FLIP-BACK CORRECTION IN STATIC MEMORY IRRADIATION

A memory bit that has been flipped by a particle can be flipped again, and the second flip restores the value first written. A comparison of the memory with its original pattern then shows no error in that bit, although two flips occurred. The steps below derive how the fraction of wrong bits depends on fluence, invert that relation to obtain the cross-section per bit, and find the sampling error of the answer. At each line marked PREDICT, cover what follows and write down your own answer first.

1. PREMISES AND CONVENTIONS

The fluence Φ is the number of particles that have crossed unit area perpendicular to the beam since the start of the run. The particle species, energy and direction stay fixed.

A bit is called wrong when its present value differs from the value written before the run, and right when the two agree. The probability that a bit is wrong after fluence Φ is p(Φ).

The derivation uses five premises.

(a) At Φ = 0 every bit is right, so p(0) = 0.

(b) During a small added fluence h, a bit flips once with probability σh + o(h) and more than once with probability o(h). Here o(h) stands for a quantity that tends to zero even after division by h. This defines σ, the flip cross-section per bit, which has the dimension of an area.

(c) σ is the same for 0→1 and for 1→0, the same for all bits, and constant during the run.

(d) What happens in the added fluence h does not depend on how often the bit has flipped before.

(e) Particle-induced flips are the one cause of change. Nothing rewrites or repairs the memory during the run, and reading a bit leaves it as it was.

A memory of N bits has an expected number of wrong bits Np, because the expectation of a sum is the sum of the expectations. This statement holds even if flips in neighbouring bits are correlated. The expected wrong fraction is therefore p, the probability for a single bit.

PREDICT: A bit is wrong at fluence Φ. Which event in the next small step h makes it right? With what probability does that event occur?

2. THE BALANCE OVER A SMALL STEP

One flip makes the wrong bit right. A bit has two values, so leaving the wrong value means returning to the original one. By premises (b) to (d) the probability is σh + o(h), the same as for a right bit to become wrong.

A bit can be wrong at Φ + h in two ways:

  - it was wrong at Φ and did not flip, with probability p(Φ)(1 − σh);
  - it was right at Φ and flipped once, with probability [1 − p(Φ)]σh.

Both expressions hold up to o(h), which also covers multiple flips within the step. The two ways exclude each other, so their probabilities add:

  p(Φ + h) = p(Φ)(1 − σh) + [1 − p(Φ)]σh + o(h).

PREDICT: Collect the terms in σh. Does p appear with the factor 1 or the factor 2?

3. THE RATE EQUATION

The first term contributes −σh p and the second contributes σh − σh p. Together they give

  p(Φ + h) − p(Φ) = σh[1 − 2p(Φ)] + o(h).

Division by h and the limit h → 0 yield

  dp/dΦ = σ(1 − 2p).

The same balance over a step that ends at Φ gives the same limit from the left, since p changes by an amount of order h in such a step and is therefore continuous.

The factor 2 has two sources of equal weight. One p comes from the shrinking supply of right bits, which are the bits that can still become wrong. The other p comes from wrong bits that flip back. If the return were forbidden, the second source would vanish and the equation would read dp/dΦ = σ(1 − p).

PREDICT: At which value of p does the right-hand side vanish? What does this say about a very long run?

The right-hand side vanishes at p = 1/2. There the flow from right to wrong, σ(1 − p), equals the flow from wrong to right, σp. Whether p reaches this value, or merely approaches it, follows from the solution.

4. SOLVING THE EQUATION

The combination 1 − 2p suggests a new variable. Let

  u = 1 − 2p.

Since 1 − p is the probability of being right, u = (1 − p) − p is the probability of being right minus the probability of being wrong. Premise (a) gives u(0) = 1.

PREDICT: Which equation does u obey? Watch the sign and the factor.

Differentiation gives du/dΦ = −2 dp/dΦ. Inserting the rate equation leads to

  du/dΦ = −2σu.

To solve it without dividing by u, consider the product u exp(2σΦ). Its derivative is

  (du/dΦ) exp(2σΦ) + 2σu exp(2σΦ) = (−2σu + 2σu) exp(2σΦ) = 0.

The product is therefore constant, and its value at Φ = 0 is 1. Hence

  u(Φ) = exp(−2σΦ).

Going back to p = (1 − u)/2 gives the central relation:

  p(Φ) = [1 − exp(−2σΦ)]/2.

The exponential is positive at every finite fluence, so p stays below 1/2. It falls steadily towards zero as Φ grows, so p rises steadily and tends to 1/2. This is the saturation: in the limit of a very long run, a bit is 0 or 1 with equal probability whichever value was written, so its present value carries no information on the value first written.

5. A SECOND ROUTE: COUNTING FLIPS

The same result follows without a differential equation. Let K be the number of flips that one bit has undergone by fluence Φ. Premises (b) to (d) are the conditions for a Poisson process: a constant rate, independence of earlier events, and no multiple events to first order in h. K therefore has a Poisson distribution with mean

  m = σΦ,

and the probability of exactly k flips is exp(−m) mᵏ/k!.

PREDICT: For which values of K is the bit wrong?

Each flip exchanges right and wrong. Starting from right, the bit is wrong after 1, 3, 5, … flips and right after 0, 2, 4, … flips. So p is the probability that K is odd:

  p = exp(−m)(m + m³/3! + m⁵/5! + …).

The series in brackets is sinh m = [exp(m) − exp(−m)]/2. Multiplication by exp(−m) gives

  p = [1 − exp(−2m)]/2,

which agrees with section 4 because m = σΦ.

The counting route also separates two kinds of right bit. The probability of no flip at all is exp(−m). The probability of being right after at least one flip is the remainder,

  q = 1 − p − exp(−m).

These restored bits look untouched in the readout.

6. WHERE THE MISSING FLIPS GO

The mean number of flips per bit is m, while the readout shows p wrong bits per bit. For small m the exponential series gives

  p = m − m² + 2m³/3 − … .

PREDICT: Explain the term −m² by counting flips. How many flips does the readout lose in a bit that has flipped twice?

To leading order, a bit has flipped exactly twice with probability m²/2. Such a bit holds two flips and shows no error, so the loss is 2 × m²/2 = m². Bits with three or more flips enter at order m³.

Compare a hypothetical bit that sticks at the wrong value after its first hit. It is wrong whenever at least one hit has occurred, so its wrong fraction is

  1 − exp(−m) = m − m²/2 + … .

Here a bit with two hits still shows one error, and one hit is lost instead of two. At leading order, the loss with flip-back is thus twice the loss from repeated hits on stuck bits.

The wrong fraction with flip-back bends away from the straight line m more strongly than that of stuck bits, and it levels off towards 1/2 while the stuck-bit fraction climbs past this value. Both fractions are plotted against m = σΦ, and the gap between the line and each curve is the loss per bit in the readout.

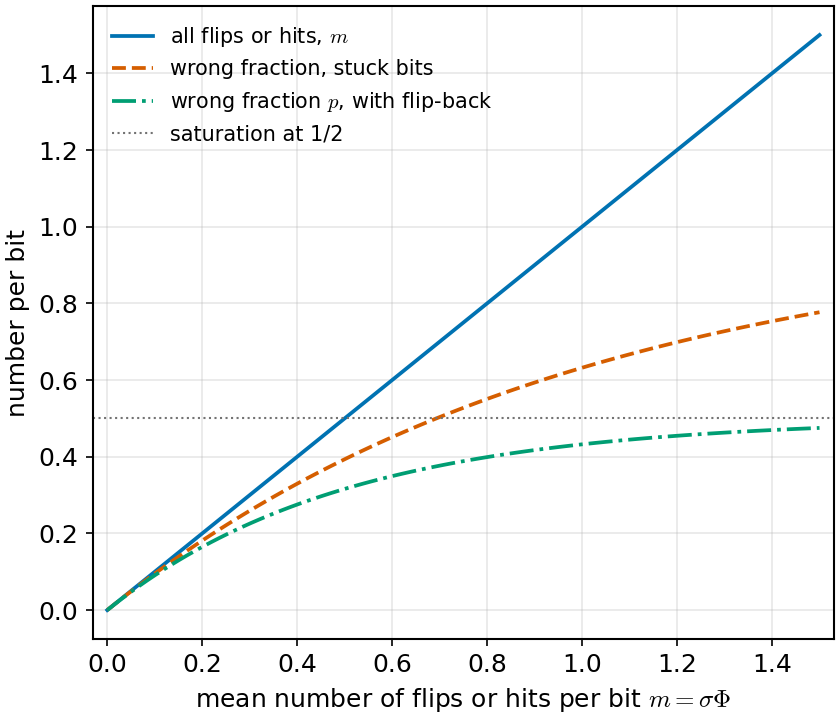

7. INVERTING THE RELATION

In a measurement p and Φ are known and σ is sought.

PREDICT: Solve the central relation for σ. For which p does the answer exist?

Multiplying by 2 and rearranging gives

  exp(−2σΦ) = 1 − 2p.

The left side is positive, so a logarithm may be taken when p < 1/2. Division by −2Φ, with Φ > 0, then gives

  σ = −ln(1 − 2p)/(2Φ).

For 0 < p < 1/2 the argument of the logarithm lies between 0 and 1. The logarithm is negative, and σ is positive as required. Since p rises steadily with σΦ, each p in this range corresponds to one value of σΦ.

8. THE SIZE OF THE CORRECTION

Dividing the wrong fraction by the fluence gives the uncorrected cross-section

  σ₀ = p/Φ.

The correction factor is the ratio of the two results:

  C(p) = σ/σ₀ = −ln(1 − 2p)/(2p).

The fluence has cancelled, so the factor follows from the wrong fraction alone.

PREDICT: Is C larger or smaller than 1? What is its first correction term for small p?

The logarithmic series −ln(1 − y) = y + y²/2 + y³/3 + y⁴/4 + … converges for 0 < y < 1. With y = 2p, and after division by 2p, it becomes

  C(p) = 1 + p + 4p²/3 + 2p³ + … .

All terms are positive, so C > 1 for 0 < p < 1/2, and the uncorrected value lies below σ. To first order, the relative correction equals the wrong fraction itself.

The stuck-bit model of section 6 would give σ₁ = −ln(1 − p)/Φ. Its factor relative to σ₀ is 1 + p/2 + …, so it supplies half of the first-order correction. A logarithm with the argument 1 − p therefore does not repair the flip-back loss.

9. SEVERAL READOUTS IN ONE RUN

Suppose the memory is read at fluence Φ₁ and again at Φ₂ > Φ₁, without being rewritten in between. The wrong fractions are p₁ and p₂.

PREDICT: Can σ be found from the difference p₂ − p₁ alone?

It cannot. The equation for u gives, between the two readouts,

  1 − 2p₂ = (1 − 2p₁) exp[−2σ(Φ₂ − Φ₁)].

Taking logarithms leads to

  σ = ln[(1 − 2p₁)/(1 − 2p₂)]/[2(Φ₂ − Φ₁)].

The two fractions enter through a ratio, so the same difference p₂ − p₁ yields different values of σ for different p₁. With p₁ = 0 and Φ₁ = 0 the formula returns to that of section 7.

The relation also supplies a consistency test. Under the premises, −ln(1 − 2p) plotted against Φ is a straight line through the origin with slope 2σ. A curve in the expected values of this plot contradicts at least one premise.

10. THE SAMPLING ERROR

A readout of N bits gives a number k of wrong bits and the observed fraction f = k/N. The estimate of σ is obtained by putting f in place of p. One further premise is now needed:

(f) The N bits flip independently of one another, and the error of Φ is left out of account.

Then k has a binomial distribution, and f has mean p and standard deviation

  s = √[p(1 − p)/N].

PREDICT: Near p = 1/2, does a given error in f produce a small or a large error in σ?

The derivative of the inverted relation is

  dσ/dp = 1/[Φ(1 − 2p)].

It grows without bound as p → 1/2, so a given error in f produces an ever larger error in σ. To first order in the deviation of f from p, the standard error of the cross-section is

  s_σ = √[p(1 − p)/N]/[Φ(1 − 2p)].

The condition for this linear step follows from the next term. If f = p + δ, then

  −ln(1 − 2f) = −ln(1 − 2p) + z + z²/2 + …, with z = 2δ/(1 − 2p).

The second-order term is smaller than the first by the factor z/2 = δ/(1 − 2p). The linear formula thus requires s to be small compared with 1 − 2p.

A finite sample can by chance show f ≥ 1/2, even though p < 1/2. The estimate then has no finite real value.

11. THE FLUENCE WITH THE SMALLEST RELATIVE ERROR

At low fluence few bits are wrong and the count is poor. At high fluence the wrong fraction hardly responds to σ. A best fluence lies between.

Let x = 2σΦ. Then 1 − 2p = exp(−x), and

  p(1 − p) = [1 − (1 − 2p)²]/4 = [1 − exp(−2x)]/4.

With σΦ = x/2, the relative standard error becomes

  s_σ/σ = √[exp(2x) − 1]/(x√N).

For small x the numerator tends to √(2x), and the relative error tends to √[2/(xN)] = 1/√(NσΦ). This is one over the square root of the expected number of flips.

PREDICT: Which condition on x makes the relative error smallest?

It suffices to minimise g(x) = [exp(2x) − 1]/x². Its derivative is

  g′(x) = 2 exp(2x)[x − 1 + exp(−2x)]/x³.

The sign of g′ is that of w(x) = x − 1 + exp(−2x). This function starts at w(0) = 0, falls until x = (ln 2)/2, and rises from there on. At x = 1 it equals exp(−2), which is positive. So w has one positive root, with g falling before it and rising after it. The root is the minimum:

  x = 1 − exp(−2x), which gives x = 0.797.

The corresponding wrong fraction is p = [1 − exp(−x)]/2 = 0.275. Neither N nor σ enters this value. Within the linear error formula, the smallest relative error thus occurs well inside the range where the flip-back correction is needed: there C = 1.45.

12. NUMERICAL ILLUSTRATION: CONFIGURATION MEMORY WITH 10 PERCENT WRONG BITS

Consider a model FPGA whose configuration memory has N = 10⁷ bits. It is written once, irradiated with ions to a fluence Φ = 10⁷ cm⁻², and read back without any repair during the run. The readout shows 10 percent wrong bits. These data are set for the exercise, and premises (a) to (f) are taken to hold.

PREDICT: By roughly what percentage will the corrected cross-section exceed the uncorrected one? Use the first-order rule of section 8.

The first-order rule gives 10 percent. The full calculation runs as follows.

Mean number of flips per bit:
  σΦ = −ln(1 − 2p)/2 = 0.1116.

Corrected cross-section per bit:
  σ = σΦ/Φ = 1.116 × 10⁻⁸ cm².

Uncorrected cross-section per bit:
  σ₀ = p/Φ = 1.000 × 10⁻⁸ cm².

Correction factor:
  C = σ/σ₀ = 1.116.

The correction is therefore 11.6 percent. The excess over the first-order rule comes from the terms 4p²/3 + 2p³ + … .

The stuck-bit formula would give σ₁ = 1.054 × 10⁻⁸ cm², which lies between σ₀ and σ.

The expected number of flips in the whole memory is Nσ Φ = 1.12 × 10⁶, while the readout shows 1.00 × 10⁶ wrong bits. The difference, 1.16 × 10⁵ flips, is hidden from the readout. The expected number of restored bits, which have flipped and are right again, is Nq = 5.57 × 10⁴.

For the sampling error, the observed fraction stands in for p. Its standard deviation is s = 9.49 × 10⁻⁵, compared with 1 − 2p = 0.80, so the condition for the linear formula is met. The standard error of the cross-section is s_σ = 1.19 × 10⁻¹¹ cm², or 0.106 percent of σ. The shift from σ₀ to σ amounts to 98 of these standard errors, so in this model the flip-back correction far exceeds the sampling error.